# Ring loss of Cu(I) by oxidation in the diffusion layer

## 1. Model and result

A copper disc releases Cu(I) into an acid copper bath that still holds a trace of oxygen. On its way out, part of the Cu(I) is oxidised to Cu(II). A ring set to detect Cu(I) misses that part.

**Conventions.**

- $x$ is the distance from the disc into the solution. Fluxes are per unit area, positive away from the disc.
- The film is $0\le x\le\delta$. Inside it there is diffusion with constant coefficient $D$ and no convection or migration.
- Cu(I) is lost at the rate $k\,c$ per volume, with $k>0$ uniform and constant. No Cu(I) forms inside the film.
- $c(0)=c_s$ and $c(\delta)=0$. The state is steady.
- $J_0$ is the net release flux at the disc: Cu(I) that returns to the disc is subtracted. $J_\delta$ is the flux that leaves the film at $x=\delta$.

Define

$$q=\sqrt{k/D},\qquad p=q\,\delta=\delta\sqrt{k/D}.$$

**Result.**

$$J_0=c_s\sqrt{kD}\,\coth p,\qquad \varphi\equiv\frac{J_\delta}{J_0}=\frac{1}{\cosh p}.$$

The fraction lost in the film is $1-\varphi$.

Route A solves the steady balance in space. Route B follows one released pulse in time and adds up pulses of all ages.

## 2. Route A: steady balance in space

**Step 1. Balance.** In a slice from $x$ to $x+dx$, inflow minus outflow equals the loss by reaction. With Fick's law $J=-D\,c'$ this gives

$$-\frac{dJ}{dx}=k\,c\quad\Longrightarrow\quad D\,c''=k\,c .$$

**Step 2. General solution.** The equation is linear with constant coefficients, and its exponents are $\pm q$. A convenient basis is centred on the outer edge:

$$c(x)=A\sinh[q(\delta-x)]+B\cosh[q(\delta-x)] .$$

**Step 3. Boundary values.** At $x=\delta$ the first term vanishes and the second equals $B$, so $B=0$. At $x=0$, $A\sinh p=c_s$. Hence

$$c(x)=c_s\,\frac{\sinh[q(\delta-x)]}{\sinh p}.$$

**Step 4. Flux.** Differentiation gives

$$J(x)=-D\,c'(x)=c_s\,Dq\,\frac{\cosh[q(\delta-x)]}{\sinh p},\qquad Dq=\sqrt{kD}.$$

**Step 5. The two ends.**

$$J_0=c_s\sqrt{kD}\,\frac{\cosh p}{\sinh p},\qquad J_\delta=\frac{c_s\sqrt{kD}}{\sinh p}.$$

The first is the release flux of the result. The quotient is $\varphi=1/\cosh p$.

**Step 6. Closing the balance.** The amount oxidised per area and time is

$$k\int_0^\delta c\,dx=\frac{k\,c_s}{q}\,\frac{\cosh p-1}{\sinh p}=c_s\sqrt{kD}\,\tanh\frac p2 .$$

This equals $J_0-J_\delta$, so release, escape and oxidation add up.

## 3. Route B: one pulse, followed in time

**Step 1. Separate reaction from diffusion.** Put a unit amount per area into the film at $x=0$ at time zero. Let $g(x,t)$ be its concentration without reaction. With uniform first-order loss it becomes $e^{-kt}g(x,t)$: the time derivative of the factor supplies the term $-k\,e^{-kt}g$, and the rest is plain diffusion.

**Step 2. Boundaries of the pulse.** After the injection the disc face passes no net amount, because $J_0$ already counts the net release. So $\partial g/\partial x=0$ at $x=0$. At the outer edge $g=0$.

**Step 3. Images.** A unit pulse at the closed face of a half-space spreads as

$$\frac{1}{\sqrt{\pi Dt}}\,e^{-x^2/4Dt}.$$

The field must be even about $x=0$ and odd about $x=\delta$. Sources at $2m\delta$ with signs $(-1)^m$, for all integers $m$, have both symmetries:

- Reflection about $0$ sends $m$ to $-m$ and keeps the sign.
- Reflection about $\delta$ sends $m$ to $1-m$ and reverses the sign.

Apart from $m=0$, every source lies outside the film. Therefore

$$g(x,t)=\frac{1}{\sqrt{\pi Dt}}\sum_{m=-\infty}^{\infty}(-1)^m e^{-(x-2m\delta)^2/4Dt}.$$

**Step 4. Add pulses of all ages.** Under constant release, an amount $J_0\,dt$ has an age between $t$ and $t+dt$. The steady field is

$$c(x)=J_0\int_0^\infty e^{-kt}g(x,t)\,dt .$$

**Step 5. The age integral.** For a distance $y>0$ set $t=s^2$:

$$K(y)=\int_0^\infty\frac{e^{-kt-y^2/4Dt}}{\sqrt{\pi Dt}}\,dt=\frac{2}{\sqrt{\pi D}}\int_0^\infty e^{-a^2s^2-b^2/s^2}\,ds,$$

with $a=\sqrt k$ and $b=y/(2\sqrt D)$. The exponent is $-(as-b/s)^2-2ab$. The substitution $s\to b/(as)$ leaves $(as-b/s)^2$ unchanged and turns $ds$ into $b\,ds/(as^2)$. Averaging the two forms gives

$$\int_0^\infty e^{-a^2s^2-b^2/s^2}ds=\frac{e^{-2ab}}{2a}\int_0^\infty e^{-(as-b/s)^2}\Big(a+\frac{b}{s^2}\Big)ds .$$

With $w=as-b/s$ the last integral is $\int_{-\infty}^{\infty}e^{-w^2}dw=\sqrt\pi$. Since $2ab=qy$,

$$K(y)=\frac{e^{-qy}}{\sqrt{kD}} .$$

The limit $y\to0$ gives $K(0)=1/\sqrt{kD}$.

**Step 6. The field as a sum.** The sum of the absolute terms is a convergent geometric series, so sum and integral may be exchanged:

$$c(x)=\frac{J_0}{\sqrt{kD}}\sum_{m=-\infty}^{\infty}(-1)^m e^{-q|x-2m\delta|}.$$

**Step 7. Surface concentration.** At $x=0$ the terms $m$ and $-m$ are equal:

$$c_s=\frac{J_0}{\sqrt{kD}}\Big[1+2\sum_{m=1}^\infty(-1)^m e^{-2mp}\Big]
=\frac{J_0}{\sqrt{kD}}\,\frac{1-e^{-2p}}{1+e^{-2p}}
=\frac{J_0}{\sqrt{kD}}\tanh p .$$

Solving for $J_0$ gives $J_0=c_s\sqrt{kD}\coth p$.

**Step 8. Fraction that escapes.** Let $f(t)=-D\,\partial g/\partial x$ at $x=\delta$. This is the exit rate at age $t$ in the absence of reaction. A share $e^{-kt}$ of it has survived, so

$$\varphi=\int_0^\infty e^{-kt}f(t)\,dt=-\frac{D}{J_0}\,c'(\delta).$$

No source lies at $x=\delta$, so the sum of Step 6 may be differentiated there term by term. Sources on the left ($m\le0$) and on the right ($m\ge1$) contribute equally:

$$\varphi=2\sum_{j=0}^\infty(-1)^j e^{-(2j+1)p}=\frac{2e^{-p}}{1+e^{-2p}}=\frac1{\cosh p}.$$

**Step 9. Same steady state.** Route B fixes $J_0$, whereas the model fixes $c_s$. Choosing $J_0$ by Step 7 gives a field with the required values at both ends. Let $w$ be the difference of two steady fields with the same end values. Then $Dw''=kw$ with $w=0$ at both ends. Multiplication by $w$ and integration by parts give

$$D\int_0^\delta w'^2dx+k\int_0^\delta w^2dx=0,$$

hence $w=0$. The two descriptions are the same state.

**By-product: transit time.** As $k\to0$, $\varphi\to1$, so $f$ is a normalised distribution of exit times. Comparing $\varphi=1-k\langle t\rangle+\dots$ with $1/\cosh p=1-p^2/2+\dots$ gives

$$\langle t\rangle=\frac{\delta^2}{2D}.$$

Jensen's inequality for the convex function $e^{-kt}$ then yields $\varphi\ge e^{-k\langle t\rangle}=e^{-p^2/2}$. Early leavers raise the yield above the value for a single common transit time.

## 4. What each route assumes

**Shared premises.** Planar film, constant $D$, no convection or migration inside the film, uniform first-order loss, no source of Cu(I) in the film, zero Cu(I) at $\delta$.

| | Route A | Route B |
|---|---|---|
| Starting point | local steady balance | spreading of one pulse |
| Imposed at the disc | concentration $c_s$ | net release $J_0$ |
| Time | absent from the outset | constant release over all past ages |
| Use of first-order loss | makes the balance linear | gives the survival factor $e^{-kt}$ |
| Use of uniform $k$ | constant coefficients, hence hyperbolic functions | same survival factor on every path |
| Mathematical tool | two boundary values | images and superposition |
| Also delivers | concentration profile | mean transit time |

**Uniform $k$ and the oxygen supply.** The rate constant contains the oxygen concentration $u$. Let the local value be $k\,u/u_b$, where $u_b$ is the concentration at $x=\delta$. Assume that the disc consumes no oxygen. The reaction

$$4\,\mathrm{Cu^+}+\mathrm{O_2}+4\,\mathrm{H^+}\to4\,\mathrm{Cu^{2+}}+2\,\mathrm{H_2O}$$

uses $1/4$ oxygen molecule per Cu(I). With oxygen diffusivity $D_O$ and the actual Cu(I) profile $\tilde c$,

$$D_O u''=\tfrac14 D\,\tilde c''\quad\Longrightarrow\quad D_Ou'-\tfrac14D\,\tilde c'=\tfrac14\tilde J_0 .$$

The constant follows from $u'(0)=0$. Integration over the film gives

$$D_O\,[u_b-u(0)]=\tfrac14\big(\tilde J_0\,\delta-Dc_s\big).$$

Since $u''\ge0$ and $u'(0)=0$, $u$ rises outward and depletion is largest at the disc.

Compare $\tilde c$ with the uniform-$k$ profile $c$. The difference $w=\tilde c-c$ obeys

$$Dw''-kw=-k\,(1-u/u_b)\,\tilde c\le0,$$

with $w=0$ at both ends. At a negative minimum the left side would be positive, so $w\ge0$. Then $w'(0)\ge0$ and $\tilde J_0\le J_0$. Inserting $J_0$ from the result gives

$$\eta\equiv\frac{u_b-u(0)}{u_b}\le\frac{D\,c_s}{4D_O\,u_b}\,(p\coth p-1).$$

The right side measures how well the premise of uniform $k$ is met.

## 5. From film to ring

**Premise.** The ring collects a fraction $N_0$ of the Cu(I) that leaves the film, and $N_0$ depends neither on $k$ nor on rotation speed. The ratio of ring collection to net disc release is then

$$N=\frac{N_0}{\cosh p}.$$

**What is held fixed matters.** Compare the ring signal with and without oxidation.

- Same release flux $J_0$: the signal falls by the factor $1/\cosh p=1-p^2/2+\dots$
- Same surface concentration $c_s$: without oxidation the flux is $Dc_s/\delta$. The signal falls by

$$\frac{J_\delta}{Dc_s/\delta}=\frac{p}{\sinh p}=1-\frac{p^2}{6}+\dots$$

In the second case oxidation steepens the profile at the disc and draws out more Cu(I), which offsets part of the loss. Reading a small drop at fixed $c_s$ with the fixed-release formula gives a $k$ that is too small by a factor of 3 to leading order.

Step 5 of Route A gives the escaping flux $J_\delta$, plotted here against $p$ as a fraction of its value without oxidation, once with $J_0$ held fixed and once with $c_s$ held fixed. Both curves fall from 1, but the one at fixed $c_s$ stays higher: at $p=2$ the signal is 0.551 of its reaction-free value, against 0.266 at fixed release.

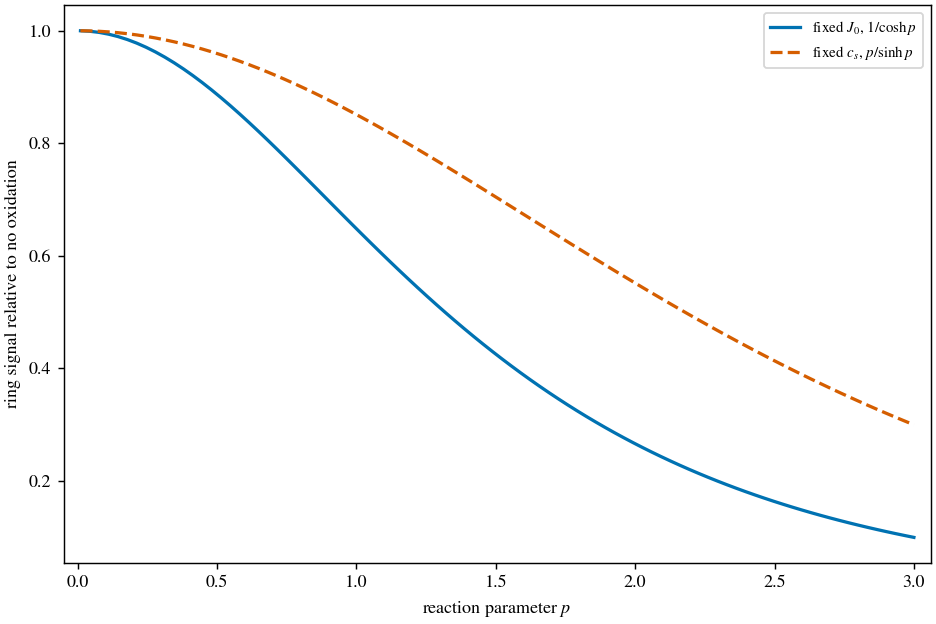

**Film thickness.** Near a rotating disc the flow towards the surface is taken as $v_x=-\beta x^2$ with $\beta=\alpha\,\omega^{3/2}\nu^{-1/2}$. Here $\omega$ is the angular speed and $\nu$ the kinematic viscosity. Without reaction, $Dc''=-\beta x^2c'$, so $c'\propto e^{-\beta x^3/3D}$. The stagnant film is defined to carry the same reaction-free flux $Dc_s/\delta$, which requires

$$\delta=\int_0^\infty e^{-\beta x^3/3D}dx=\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{\beta}\right)^{1/3}.$$

Thus $\delta\propto\omega^{-1/2}$ and $p^2\propto k/\omega$.

## 6. Nearly deaerated model bath at 1600 rpm

**Assumed parameters of the model.**

- Cu(I) diffusivity $D$: 5 × 10⁻¹⁰ m²/s
- kinematic viscosity $\nu$: 10⁻⁶ m²/s
- flow coefficient $\alpha$: 0.51
- oxidation constant $k$: 1 s⁻¹
- surface Cu(I) $c_s$: 0.05 mol/m³
- oxygen at the film edge $u_b$: 0.02 mol/m³
- oxygen diffusivity $D_O$: 2 × 10⁻⁹ m²/s
- reaction-free collection $N_0$: 0.25

**Results.**

- Film thickness: $\delta$ = 9.88 µm.
- Reaction parameter: $p$ = 0.442.
- Mean transit time without reaction: 97.7 ms.
- Release flux: $J_0$ = 2.69 × 10⁻⁶ mol/(m² s). At one electron per Cu(I) this corresponds to 0.260 A/m².
- Fraction leaving unreacted: $\varphi$ = 0.910. Loss in the film: 9.03 %.
- Ring ratio: $N$ = 0.227.
- Bound on oxygen depletion at the disc: 1.00 %. In this model the local rate constant stays within that margin of $k$.

**Effect of rotation speed**, at the same $k$:

| speed (rpm) | $\delta$ (µm) | $p$ | $\varphi$ | $N$ |
|---|---|---|---|---|
| 400 | 19.8 | 0.884 | 0.706 | 0.176 |
| 900 | 13.2 | 0.589 | 0.848 | 0.212 |
| 1600 | 9.88 | 0.442 | 0.910 | 0.227 |
| 2500 | 7.91 | 0.354 | 0.941 | 0.235 |

Faster rotation thins the film, shortens the transit and reduces the loss.

**From ring ratio to rate constant.** Inverting $N=N_0/\cosh p$ gives

$$k=\frac{D}{\delta^2}\,\operatorname{arcosh}^2\!\left(\frac{N_0}{N}\right).$$

Since $\delta^2\propto1/\omega$, a plot of $\operatorname{arcosh}^2(N_0/N)$ against $1/\omega$ is a straight line through the origin, with slope $k\,\delta^2\omega/D$.

Suppose the ratio at 1600 rpm reads $N$ = 0.2. Then $p$ = 0.693 and $k$ = 2.46 s⁻¹.

**Error of the inferred $k$.** At fixed $D$ and $\delta$, $d\ln k=2\,dp/p$. From $\ln\varphi=-\ln\cosh p$, $d\ln\varphi=-\tanh p\,dp$. Hence

$$\frac{d\ln k}{d\ln\varphi}=-\frac{2}{p\tanh p}.$$

For this reading, a small relative error in $N/N_0$ is multiplied by 4.81 in $k$. The factor grows without bound as $p\to0$, so a weak loss fixes $k$ poorly. Slower rotation raises $p$ and lowers the factor.